## How do the splitting and weights of the Kβ main line follow from 3p–3d exchange?

**Question.** In the ionic picture of MnO and MnF₂, each Mn ion has a half-filled 3d shell with spin $S=5/2$. When a 3p electron fills a 1s hole, the emission has a stronger line Kβ₁,₃ and a weaker line Kβ′ at lower photon energy. How do I derive their separation and intensity ratio from exchange between the 3p and 3d shells? And may I assign each line to one direction of the core spin?

---

**Answer.** With $J$ the orbitally averaged 3p–3d exchange integral,

$$
h\nu_{1,3}-h\nu'=J(2S+1),\qquad \frac{I'}{I_{1,3}}=\frac{S}{S+1},\qquad J=\frac{2}{15}G^1+\frac{3}{35}G^3 .
$$

Each line belongs to a definite *total* spin, $S+\tfrac12$ or $S-\tfrac12$. That is different from a definite projection of the core spin, as step 5 shows.

### Premises and conventions

- The 3d shell holds $n=2S\le 5$ electrons in different orbitals and keeps its maximal spin $S$ throughout. For $n<5$, exchange is averaged over the 3d orbitals. For $n=5$ the average follows from the filled set of orbitals.
- 3p spin–orbit coupling, crystal-field splitting, hybridisation and 1s–3d exchange are dropped.
- Light removes a 1s electron through a spin-independent operator. The photoelectron leaves without further interaction, and its spin is not recorded.
- The spins do not relax before emission. The emission operator is a spin-independent dipole, with the same radial moment and frequency factor for both lines. Intensities are summed over photon directions and polarisations.

Spins are in units of $\hbar$. I write $\mathbf s$ for the spin of the open core shell, that is, of its unpaired electron. The *missing* electron has the opposite projection.

### Step 1: the averaged exchange integral

Let $K_{mm'}$ be the exchange integral between 3p orbital $m$ and 3d orbital $m'$. The Coulomb interaction is expanded as

$$
\frac{e^2}{4\pi\varepsilon_0|\mathbf r-\mathbf r'|}=\frac{e^2}{4\pi\varepsilon_0}\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\gamma),
$$

where $\gamma$ is the angle between $\mathbf r$ and $\mathbf r'$. With normalised real radial functions $P_{3p}(r)$ and $P_{3d}(r)$, including their factor $r$, the Slater integrals are

$$
G^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty \frac{r_<^k}{r_>^{k+1}}P_{3p}(r)P_{3d}(r)P_{3p}(r')P_{3d}(r')\,dr\,dr' .
$$

Summing over all five 3d orbitals, the addition theorem gives

$$
\sum_{m'}Y_{2m'}(\hat r)Y^*_{2m'}(\hat r')=\frac{5}{4\pi}P_2(\cos\gamma).
$$

The angular integrand therefore contains $P_2P_k$, multiplied by $Y^*_{1m}(\hat r)Y_{1m}(\hat r')$. The $P_1$ part of $P_2P_k$ is the part that survives. Its coefficient is $\tfrac32\int_{-1}^{1}P_1P_2P_k\,dx$. A second use of the addition theorem, for $P_1(\cos\gamma)$, supplies a factor $4\pi/3$. Hence

$$
\sum_{m'}K_{mm'}=5\sum_k G^k\,\frac12\int_{-1}^{1}P_1P_2P_k\,dx .
$$

This does not depend on $m$. The same integration with two different 3p orbitals gives zero, so the summed exchange is diagonal in $m$.

Now use

$$
P_1P_2=\tfrac25P_1+\tfrac35P_3,\qquad \int_{-1}^{1}P_k^2\,dx=\frac{2}{2k+1}.
$$

Orthogonality leaves $k=1$ and $k=3$, with half-integrals $\tfrac12\cdot\tfrac25\cdot\tfrac23=\tfrac2{15}$ and $\tfrac12\cdot\tfrac35\cdot\tfrac27=\tfrac3{35}$. Dividing the sum by five gives the average per 3d orbital:

$$
J=\frac{2}{15}G^1+\frac{3}{35}G^3 .
$$

### Step 2: the spin Hamiltonian

Take all 3d spins up, $M_S=S$. Exchange lowers the energy for parallel spins, so each spin-up 3p electron contributes $-nJ=-2SJ$.

The 3p⁵ shell can have its unpaired spin

- up: three up and two down electrons, exchange energy $-6SJ$;
- down: two up and three down electrons, exchange energy $-4SJ$.

All direct Coulomb terms are the same in both cases. The diagonal energies thus differ by

$$
E_\uparrow-E_\downarrow=-2SJ .
$$

The Coulomb interaction is invariant under spin rotations. For a spin $\tfrac12$ coupled to a spin $S$, there are two total spins and hence two independent energies, so the operator must have the form $a+b\,\mathbf s\cdot\mathbf S$. In the two states above, the diagonal elements of $\mathbf s\cdot\mathbf S$ are $+S/2$ and $-S/2$. Therefore $bS=-2SJ$, and

$$
H=E_0-2J\,\mathbf s\cdot\mathbf S .
$$

### Step 3: the separation

Let $\mathbf T=\mathbf S+\mathbf s$. Then

$$
2\,\mathbf s\cdot\mathbf S=T(T+1)-S(S+1)-\tfrac34=
\begin{cases}
S, & T=S+\tfrac12,\\
-(S+1), & T=S-\tfrac12 .
\end{cases}
$$

The final-state energies are

$$
E_+=E_0-JS,\qquad E_-=E_0+J(S+1).
$$

With 1s–3d exchange dropped, both transitions start from the same energy $E_i$, and $h\nu_\pm=E_i-E_\pm$. For $J>0$ the lower final state gives the higher photon energy. So $T=S+\tfrac12$ is Kβ₁,₃, $T=S-\tfrac12$ is Kβ′, and

$$
h\nu_{1,3}-h\nu'=E_--E_+=J(2S+1).
$$

### Step 4: the weights

The two 1s electrons start in a spin singlet. Removing one by a spin-independent operator, without recording its spin, leaves the other unpolarised and uncorrelated with the 3d shell:

$$
\rho=\tfrac12\mathbb 1\otimes\rho_d .
$$

Here $\rho_d$ may be any state of the 3d spin, ordered or disordered.

If the remaining 1s electron has spin $\sigma$, the 3p electron that joins it must have spin $-\sigma$. This leaves an unpaired spin $\sigma$ in 3p. Emission therefore passes the core spin state on unchanged, with an orbital factor common to both lines. Each intensity is then proportional to $w_\pm=\mathrm{Tr}(\rho\,\mathcal P_\pm)$, with the projectors

$$
\mathcal P_+=\frac{S+1+2\,\mathbf s\cdot\mathbf S}{2S+1},\qquad
\mathcal P_-=\frac{S-2\,\mathbf s\cdot\mathbf S}{2S+1}.
$$

Inserting the two values of $2\,\mathbf s\cdot\mathbf S$ from step 3 confirms that each projector is 1 on its own total spin and 0 on the other. Since the trace of $\mathbf s$ over the core spin vanishes,

$$
w_+=\frac{S+1}{2S+1},\qquad w_-=\frac{S}{2S+1},\qquad \frac{I'}{I_{1,3}}=\frac{S}{S+1}.
$$

As a check, the lines lie at $+JS$ and $-J(S+1)$ from $E_i-E_0$, so their weighted mean shift is zero.

### Step 5: which spin direction belongs to which line?

Let the 3d spin point fully up before emission. The expectation values of the projectors give the following probabilities:

| Unpaired core spin before emission | Kβ₁,₃ | Kβ′ |
|---|---|---|
| up | $1$ | $0$ |
| down | $1/(2S+1)$ | $2S/(2S+1)$ |

Kβ′ thus comes entirely from core spins that were antiparallel to the 3d spin. Kβ₁,₃ is mixed: a share $1/(2S+2)$ of it also comes from antiparallel spins.

Even the Kβ′ final state has no definite core-spin projection. Normalising $\mathcal P_-|M_S{=}S,\downarrow\rangle$ gives a state with probability $2S/(2S+1)$ for core spin down. The remaining $1/(2S+1)$ has core spin up and $M_S=S-1$. The definite quantity in each line is $\mathbf s\cdot\mathbf S$, or equivalently $T$.

### Numerical illustration: a model Mn ion for MnO and MnF₂

Take $S=5/2$, so the final states have $T=3$ and $T=2$. For the model ion I use the assumed values $G^1=$ 13 eV and $G^3=$ 8 eV in both compounds. Then

- averaged exchange: $J=$ 2.42 eV;
- separation: $6J=$ 14.5 eV;
- Kβ₁,₃ position relative to the weighted mean: +6.05 eV;
- Kβ′ position relative to the weighted mean: −8.47 eV;
- fractions of the total intensity: 0.583 for Kβ₁,₃ and 0.417 for Kβ′;
- intensity ratio: $I'/I_{1,3}=5/7=$ 0.714.

The energies belong to the model with these assumed integrals. The ratio $5/7$ follows from $S=5/2$ and the premises alone. Within this model, a difference in separation between MnO and MnF₂ would require different values of $J$, while the intensity ratio would stay the same.

Core spins that are up before emission contribute only to Kβ₁,₃, whereas those that are down contribute mainly to Kβ′ but also weakly to Kβ₁,₃. The two contributions are plotted for the model Mn ion with its 3d spin fully up, $S=5/2$, $G^1=$ 13 eV and $G^3=$ 8 eV. Both lines are given an assumed Gaussian broadening with a standard deviation of 1.5 eV.

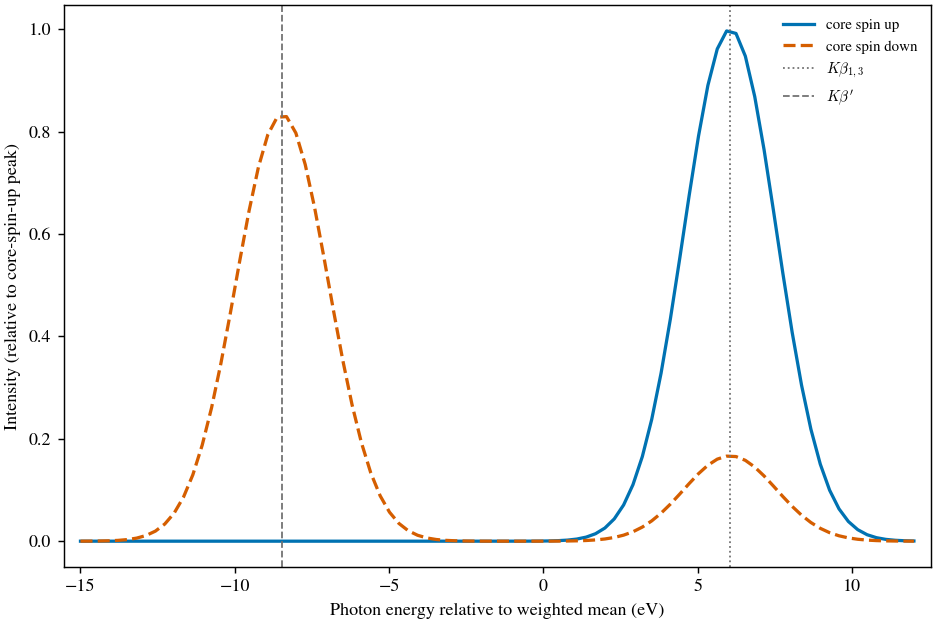

